# Screening of floor and mouth potentials in a silicon trench on buried oxide

## Problem

A straight trench of width $w$ = 2 µm and depth $L$ = 20 µm is etched through a silicon layer and ends on buried oxide. Treat it as an electrostatic model system, in SI units, with these premises:

- The trench is infinitely long and its walls are vertical.
- Both walls are conductors at one common potential, which is taken as zero.
- The interior has the permittivity $\varepsilon_0$ and holds no space charge.
- The charged oxide floor is at an assumed uniform potential $V_f$ = 50 V, and the plane of the mouth at an assumed uniform potential $V_m$ = −10 V.

**(a)** Derive the potential in the trench and its decay length.

**(b)** Evaluate the potential and field on the mid-plane at heights $w/4$, $w/2$, $w$ and $2w$ above the floor, and the potential at mid-depth. Find the height at which the potential has fallen to the fraction $\eta$ = 0.01 of $V_f$. Find where a singly charged positive ion turns back if it descends the mid-plane without collisions with an assumed total energy $\mathcal E$ = 20 eV.

**(c)** Find the charge that the floor potential induces on the walls.

**(d)** Add to the floor potential a linear tilt from $-\delta$ at the left wall to $+\delta$ at the right wall, with an assumed $\delta$ = 10 V. Find the transverse field on the mid-plane.

**(e)** Find the decay length and the height for the fraction $\eta$ in a deep round hole of radius $R=w/2$ with the same floor potential.

**(f)** Relax three premises, one at a time. Let the walls differ in potential by an assumed $\Delta V$ = 0.1 V. Let the trench hold an assumed uniform density $n_i$ = 10¹⁰ cm⁻³ of singly charged positive ions and no electrons. Let the walls be a semiconductor with an assumed donor density $N_D$ = 10¹⁸ cm⁻³ at $T$ = 300 K and the static dielectric constant of silicon, $\varepsilon_r$ = 11.7 (compiled value, Ioffe Institute).

All numerical results below belong to this model.

## Solution, with a comment at each step

### 1. At "separate the variables": the walls set the rate

Let $x$ run across the trench from the mid-plane, so that the walls are at $x=\pm w/2$. Let $z$ be the height above the floor, so that the mouth is at $z=L$. The elementary charge is $e$ and the field is $\mathbf E=-\nabla\phi$. For a floor potential $f(x)$ and a mouth potential $g(x)$ we seek the bounded solution of

$$
\frac{\partial^2\phi}{\partial x^2}+\frac{\partial^2\phi}{\partial z^2}=0,\qquad
\phi(\pm w/2,z)=0,\quad \phi(x,0)=f(x),\quad \phi(x,L)=g(x). \tag{1}
$$

A product $u(x)Z(z)$ solves Laplace's equation if $u''=-k^2u$ and $Z''=k^2Z$. Multiplying the first equation by $u$ and integrating by parts, with $u=0$ on both walls, gives $k^2\int u^2dx=\int u'^2dx$. Hence $k^2$ is positive: the solution oscillates across the trench and is exponential along it, with the same $k$ in both directions. The wall conditions select

$$
k_n=\frac{n\pi}{w},\qquad
u_n(x)=\begin{cases}\cos k_nx, & n=1,3,5,\dots\\ \sin k_nx, & n=2,4,6,\dots\end{cases} \tag{2}
$$

The modes that are even in $x$ thus carry odd $n$. The lowest one fits half a wavelength between the walls, which is why its rate is $\pi/w$.

The $u_n$ are orthogonal, and $\int u_n^2\,dx=w/2$ across the width. Combining the two exponentials so that each term vanishes at one end gives

$$
\phi=\sum_{n\ge1}u_n(x)\,\frac{a_n\sinh k_n(L-z)+b_n\sinh k_nz}{\sinh k_nL},\qquad
a_n=\frac2w\int_{-w/2}^{w/2}f\,u_n\,dx, \tag{3}
$$

with $b_n$ formed from $g$ in the same way. The floor and mouth contributions add, and each has the form of the other with $z$ replaced by $L-z$.

### 2. At "for large distance": the condition on the amplitude

For fixed $z$ and $L\to\infty$, the ratio $\sinh k_n(L-z)/\sinh k_nL$ tends to $\exp(-k_nz)$. The floor contribution becomes a power series,

$$
\phi_f=\sum_{n\ge1}a_nu_n(x)\,q^n,\qquad q=\exp(-\pi z/w). \tag{4}
$$

Suppose that $|f|\le M$. The mean of $|u_n|$ across the width is $2/\pi$, so $|a_n|\le4M/\pi$. Bounding the terms with $n\ge2$ by a geometric series gives

$$
\left|\phi_f-a_1\,q\cos\frac{\pi x}{w}\right|\le\frac{4M}{\pi}\,\frac{q^2}{1-q}. \tag{5}
$$

The remainder is of order $q^2$ and the first term is of order $q$. Provided that $a_1\ne0$, the disturbance at large distance therefore has a cosine profile and decays as $\exp(-z/\lambda)$, with

$\lambda=w/\pi$ = (2 µm)/π = **0.637 µm**.

The first term loses a factor $\exp\pi$ = 23.1 over each trench width of height, or a factor of ten over $\lambda\ln10$ = 1.47 µm.

Since $u_1$ is positive between the walls, a floor potential of one sign has $a_1\ne0$. If $a_1=0$, the first nonzero coefficient $a_n$ takes over, and the decay length is $w/(n\pi)$.

The thickness, permittivity and charge of the buried oxide enter problem (1) through $f(x)$. They can change the amplitudes $a_n$, but they do not appear in the rates $k_n$.

### 3. At "proportional to": the prefactor and the full sum

For the uniform floor, $f=V_f$, the sine coefficients vanish by symmetry. With $n=2p+1$ the cosine coefficients are

$$
a_{2p+1}=\frac{4V_f}{\pi}\,\frac{(-1)^p}{2p+1},\qquad p=0,1,2,\dots \tag{6}
$$

The leading amplitude is $a_1=4V_f/\pi$ = 63.7 V. It exceeds the floor potential by the factor $4/\pi$, and the higher modes make up the difference at $z=0$.

To sum the series, put $\zeta=q\exp(i\pi x/w)$. Series (4) is then $4V_f/\pi$ times the real part of $\zeta-\zeta^3/3+\zeta^5/5-\dots=\arctan\zeta$. For $|\zeta|<1$ the addition theorem gives

$$
2\,\mathrm{Re}\arctan\zeta=\arctan\zeta+\arctan\bar\zeta=\arctan\frac{2q\cos(\pi x/w)}{1-q^2}.
$$

With $2q/(1-q^2)=1/\sinh(\pi z/w)$, the result is

$$
\phi_f=V_f\,G(x,z),\qquad G(x,z)=\frac2\pi\arctan\frac{\cos(\pi x/w)}{\sinh(\pi z/w)}. \tag{7}
$$

The function $G$ vanishes on the walls and tends to 1 as $z\to0$ between them, as required. On the mid-plane $\zeta=q$, so

$$
\phi_f(0,z)=\frac{4V_f}{\pi}\arctan q,\qquad
E_z(0,z)=\frac{4V_f}{w}\,\frac{q}{1+q^2}=\frac{2V_f}{w\cosh(\pi z/w)}. \tag{8}
$$

Equation (8) gives "large distance" a number. The arctangent series alternates with decreasing terms, so $q-q^3/3<\arctan q<q$. The first term therefore overestimates the mid-plane potential by less than the fraction $q^2/3$ of itself. This fraction is below $\eta$ at heights above

$\dfrac{w}{2\pi}\ln\dfrac{1}{3\eta}$ = 1.12 µm,

which is 0.56 of the trench width.

### 4. At "deep trench": the cost of taking the depth as infinite

For the finite trench, add one infinite-depth solution for each end:

$$
\phi(x,z)\simeq V_f\,G(x,z)+V_m\,G(x,L-z). \tag{9}
$$

This sum satisfies Laplace's equation and the wall conditions. It misses the floor value by $V_mG(x,L)$ and the mouth value by $V_fG(x,L)$. Its difference from the solution (3) is a bounded harmonic function, and by the maximum principle that difference is nowhere larger in magnitude than its largest boundary value.

Here $|V_m|<V_f$ and $G(x,L)\le G(0,L)<(4/\pi)\exp(-\pi L/w)$. With $L/w$ = 10, the error of (9) anywhere in the trench is below

$(4V_f/\pi)\exp(-\pi L/w)$ = 63.7 V × 2.27 × 10⁻¹⁴ = 1.45 × 10⁻¹² V.

Equation (9), with this bound and the decay length $\lambda$, answers part (a).

### 5. At "the disturbance stays near the floor": the numbers

For $z\le2w$, the mouth term of (9) is smaller in magnitude than $(4|V_m|/\pi)\exp[-\pi(L-2w)/w]$ = 1.55 × 10⁻¹⁰ V. We therefore use (8) in this region. The field scale is $2V_f/w$ = 2 × (50 V)/(2 µm) = 50 V/µm.

| Height | $z$ (µm) | $\phi_f(0,z)$ (V) | First term $a_1q$ (V) | $E_z(0,z)$ (V/µm) |
|---|---|---|---|---|
| $w/4$ | 0.500 | 27.23 | 29.03 | 37.7 |
| $w/2$ | 1 | 13.05 | 13.23 | 19.9 |
| $w$ | 2 | 2.749 | 2.751 | 4.31 |
| $2w$ | 4 | 0.1189 | 0.1189 | 0.187 |

The field $E_z$ is positive, so it pushes positive ions away from the floor. At mid-depth the two ends have equal weight in (9):

$\phi(0,L/2)=\dfrac4\pi(V_f+V_m)\arctan\left[\exp\left(-\dfrac{\pi L}{2w}\right)\right]$ = **7.68 × 10⁻⁶ V**.

Inverting (8) gives the height at which the mid-plane potential is a fraction $s$ of the floor potential, for $0<s<1$:

$$
z(s)=\lambda\,\ln\cot\frac{\pi s}{4}. \tag{10}
$$

For $s=\eta$,

$z(\eta)$ = 0.637 µm × 4.85 = **3.09 µm**,

or 1.54 trench widths. For small $s$, equation (10) becomes $\lambda\ln[4/(\pi s)]$. Doubling the floor potential therefore raises a given low equipotential by about $\lambda\ln2$ = 0.441 µm.

The ion's total energy $\mathcal E$ is its kinetic energy plus $e\phi$, with $\phi$ measured from the walls. By symmetry $E_x=0$ on the mid-plane, so the ion stays in that plane. It turns back where $e\phi=\mathcal E$, which is at $s=\mathcal E/(eV_f)$ = 0.400. Equation (10) gives

$z_{\rm turn}$ = 0.637 µm × 1.12 = **0.716 µm**.

Both heights lie below $2w$, inside the region for which the mouth term was bounded. Equation (10) contains the width and not the depth, so a deeper trench with the same $w$ and $V_f$ has the same two heights.

### 6. At "screening": where the screening charge sits

The interior holds no charge, so the screening is done by charge induced on the walls. On the right wall the normal pointing into the gap is $-\hat{\mathbf x}$, and the surface charge density is $\sigma=-\varepsilon_0E_x=\varepsilon_0\,\partial\phi_f/\partial x$. Differentiating (7) at $x=w/2$ gives

$$
\sigma(z)=-\frac{2\varepsilon_0V_f}{w\sinh(\pi z/w)}. \tag{11}
$$

The left wall carries the same density. At $z=w$,

$\sigma$ = −$\varepsilon_0$ × (5.00 × 10⁷ V/m)/11.5 = **−3.83 × 10⁻⁵ C/m²**.

Integrating (11) from $z$ to infinity on both walls gives the induced charge above height $z$ per unit length of trench:

$$
Q(z)=-\frac{8\varepsilon_0V_f}{\pi}\,\operatorname{artanh}q. \tag{12}
$$

Above $z=w$ this is −4.87 × 10⁻¹¹ C/m.

Gauss's law checks the result. Integrating the $z$ component of the field of (4), with coefficients (6), across the trench gives

$$
\varepsilon_0\int_{-w/2}^{w/2}E_z\,dx=\frac{8\varepsilon_0V_f}{\pi}\left(q+\frac{q^3}{3}+\frac{q^5}{5}+\dots\right)=-Q(z).
$$

All the flux that rises through a given height thus ends on the walls above it. For small $q$, the flux that remains is absorbed at the fractional rate $\pi/w$ per unit height, which is the exponential law in terms of field lines.

Since $\sigma<0$, the floor's contribution to the field at each wall points into the silicon, and by (11) its magnitude at the wall grows toward the floor. The divergence of (11) as $z\to0$ comes from the step from $V_f$ to zero that the boundary data prescribe at the corner.

### 7. At "for the even mode": the floor tilt decays twice as fast

The tilt adds $2\delta x/w$ to $f$. This function is odd in $x$, so it feeds the sine modes. Integration by parts in (3), with $n=2m$, gives

$$
a_{2m}=\frac{2\delta}{\pi}\,\frac{(-1)^{m+1}}{m},\qquad m=1,2,\dots
$$

The slowest of these modes has the decay length $w/(2\pi)$ = 0.318 µm. All of them vanish on the mid-plane, so they leave (8) unchanged, but their slopes there produce a transverse field:

$$
E_x(0,z)=-\sum_{m\ge1}a_{2m}\frac{2m\pi}{w}\,q^{2m}=-\frac{4\delta}{w}\,\frac{q^2}{1+q^2}. \tag{13}
$$

At the floor this tends to $-2\delta/w$ = −10 V/µm, the field of the imposed tilt. At $z=w$ it is **−0.0373 V/µm**. Dividing (13) by the axial field in (8) gives

$$
\frac{E_x}{E_z}=-\frac{\delta}{V_f}\exp(-\pi z/w).
$$

The ratio is −0.200 at the floor and −0.00864 at $z=w$. With increasing height, the field of this tilted floor approaches the symmetric form of the first mode.

### 8. At "for a round hole": the origin of the Bessel zero

In cylindrical coordinates $(r,\theta,z)$, a mode $u(r)\cos(m\theta)\exp(-kz)$ solves Laplace's equation if

$$
u''+\frac{u'}{r}+\left(k^2-\frac{m^2}{r^2}\right)u=0.
$$

The solution that is finite on the axis is the Bessel function $J_m(kr)$. The wall condition $u(R)=0$ requires $kR=j_{m,n}$, the $n$th positive zero of $J_m$. For axisymmetric modes, $m=0$, the first two zeros are $j_{0,1}$ = 2.405 and $j_{0,2}$ = 5.520.

These modes are orthogonal with weight $r$. For any zero $j$ of $J_0$,

$$
\int_0^RJ_0(jr/R)\,r\,dr=\frac{R^2J_1(j)}{j},\qquad
\int_0^RJ_0^2(jr/R)\,r\,dr=\frac{R^2J_1^2(j)}{2}.
$$

The quotient of the two integrals is the expansion coefficient of a constant. A uniform floor in an infinitely deep hole therefore gives

$$
\phi_f(r,z)=V_f\sum_{n\ge1}\frac{2}{j_{0,n}J_1(j_{0,n})}\,J_0\!\left(\frac{j_{0,n}r}{R}\right)\exp\left(-\frac{j_{0,n}z}{R}\right). \tag{14}
$$

At large distance the first term dominates. Its coefficient is $C_1=2/[j_{0,1}J_1(j_{0,1})]$ = 1.602, and its decay length is

$\lambda_h=R/j_{0,1}$ = (1 µm)/2.405 = **0.416 µm**.

The trench formula contains the full width and the hole formula contains the radius. For equal openings, $2R=w$, the decay rate in the hole is larger by the factor $2j_{0,1}/\pi$ = 1.53.

On the axis, the first term falls to $\eta V_f$ at

$z=\lambda_h\ln(C_1/\eta)$ = 0.416 µm × 5.08 = **2.11 µm**,

against 3.09 µm in the trench. At this height the second term of (14) is, in magnitude, the fraction 9.3 × 10⁻⁴ of the first.

The potential falls along a steeper line in the hole than in the trench when $\phi_f$ is plotted logarithmically against height, on the axis and on the mid-plane respectively, for $V_f$ = 50 V and equal openings $2R=w$ = 2 µm. The first term of (14) starts above the trench curves but reaches $\eta V_f$ = 0.500 V sooner, at 2.11 µm instead of 3.09 µm. The full trench sum (8) starts at $V_f$ and merges with its first term, from which it differs by less than the fraction $\eta$ above 1.12 µm.

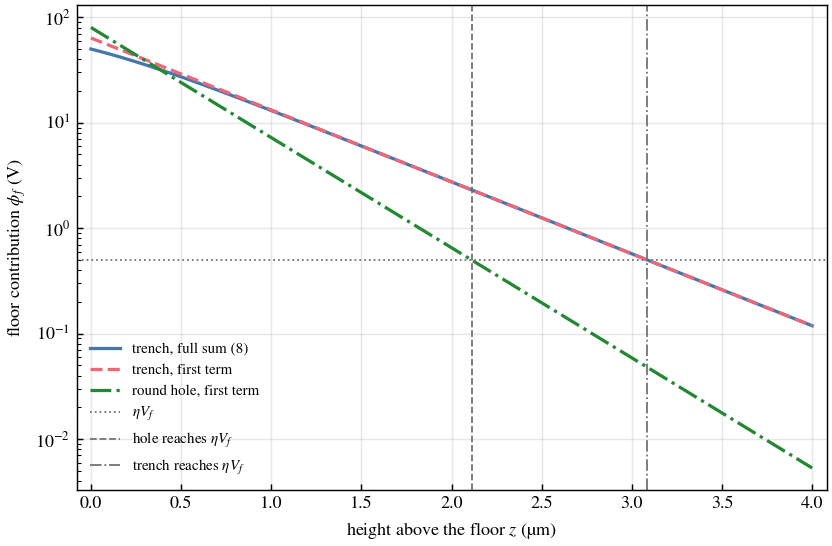

A tilt across the floor of the hole is proportional to $r\cos\theta$ and feeds the modes with $m=1$. Their first zero is $j_{1,1}$ = 3.832, so the tilt has the shorter decay length $R/j_{1,1}$ = 0.261 µm.

### 9. At "a common potential": unequal walls leave a field at every depth

Put the walls at $\pm\Delta V/2$ for $x=\pm w/2$. The function $\Delta V\,x/w$ is harmonic and meets both wall conditions. Subtracting it from $\phi$ restores problem (1), with end values $f-\Delta V\,x/w$ and $g-\Delta V\,x/w$, and that remainder decays away from the ends as before.

The subtracted function does not depend on $z$. Far from both ends it leaves the transverse field

$E_x=-\Delta V/w$ = −(0.1 V)/(2 µm) = **−0.0500 V/µm**.

By (8), the axial field of the uniform floor drops to the same magnitude at

$z=\lambda\operatorname{arcosh}(2V_f/\Delta V)$ = 4.84 µm.

Above this height the wall imbalance gives the larger of the two fields, although $\Delta V$ is the fraction 0.002 of $V_f$.

### 10. At "no space charge": a source in the volume leaves a plateau

With the ion density $n_i$, the potential obeys Poisson's equation, $\nabla^2\phi=-en_i/\varepsilon_0$. A particular solution that vanishes on both walls is

$$
\phi_p(x)=\frac{en_i}{2\varepsilon_0}\left(\frac{w^2}{4}-x^2\right). \tag{15}
$$

The difference $\phi-\phi_p$ again solves problem (1), now with end values $f-\phi_p$ and $g-\phi_p$. Far from both ends, the mid-plane potential therefore levels off at

$\phi_p(0)=en_iw^2/(8\varepsilon_0)$ = (0.00160 C/m³) × (2.00 × 10⁻⁶ m)²/$(8\varepsilon_0)$ = **9.05 × 10⁻⁵ V**.

By the maximum principle, the change that the ions make to the potential lies between zero and this value everywhere, which bounds their effect on the potentials in the table. Equation (10) with $s=\phi_p(0)/V_f$ shows that the floor term falls to the plateau value at $z$ = 8.57 µm. This is below mid-depth, and the plateau exceeds the mid-depth potential found in comment 5. At the centre of this model trench, the space charge contributes more than the two ends together.

### 11. At "conducting walls": how far the field enters the silicon

Let each wall be a thick semiconductor with fully ionised donors, no fixed or trapped surface charge, and zero potential in its bulk. Let the electrons follow the Boltzmann distribution $N_D\exp(e\phi/k_BT)$, and leave out holes. For $|e\phi|\ll k_BT$, Poisson's equation in the wall becomes

$$
\nabla^2\phi=\frac{\phi}{L_D^2},\qquad L_D=\sqrt{\frac{\varepsilon_r\varepsilon_0k_BT}{e^2N_D}}.
$$

The data give the Debye length $L_D$ = 4.09 nm.

An even mode has the form $\cos(kx)\exp(-kz)$ in the gap. It continues into the right wall as

$$
\cos(kw/2)\,\exp[-\kappa(x-w/2)]\,\exp(-kz),\qquad \kappa^2=L_D^{-2}-k^2,
$$

which makes the potential continuous. Continuity of the normal displacement then requires

$$
k\tan\frac{kw}{2}=\varepsilon_r\kappa. \tag{16}
$$

The lowest root satisfies $kw/2=\pi/2-\arctan[k/(\varepsilon_r\kappa)]$. For $kL_D\ll1$ we may put $\kappa\simeq1/L_D$ and replace the arctangent by its argument, which gives

$$
\frac1k\simeq\frac{w+2L_D/\varepsilon_r}{\pi}. \tag{17}
$$

Here $\pi L_D/w$ = 0.00642, so the condition on $kL_D$ is met. Each wall acts as a conductor set back by $L_D/\varepsilon_r$ = 0.349 nm.

The linearisation restricts the heights at which (17) applies. To the same order, the surface potential of the wall is $|\sigma|L_D/(\varepsilon_r\varepsilon_0)$, with $\sigma$ from (11). At $z=w$ this is 1.51 mV, less than a tenth of $k_BT/e$ = 25.9 mV, and it decreases with height. The mouth term of (9) adds a density of the form (11), with $V_m$ and $L-z$ in place of $V_f$ and $z$. Since this density has the opposite sign and $|V_m|<V_f$, the total surface potential stays within the same bound for $w\le z\le L-w$. In this range, the semiconducting walls of the model therefore lengthen the decay length $w/\pi$ = 0.637 µm by the fraction $2L_D/(\varepsilon_rw)$ = **3.49 × 10⁻⁴**.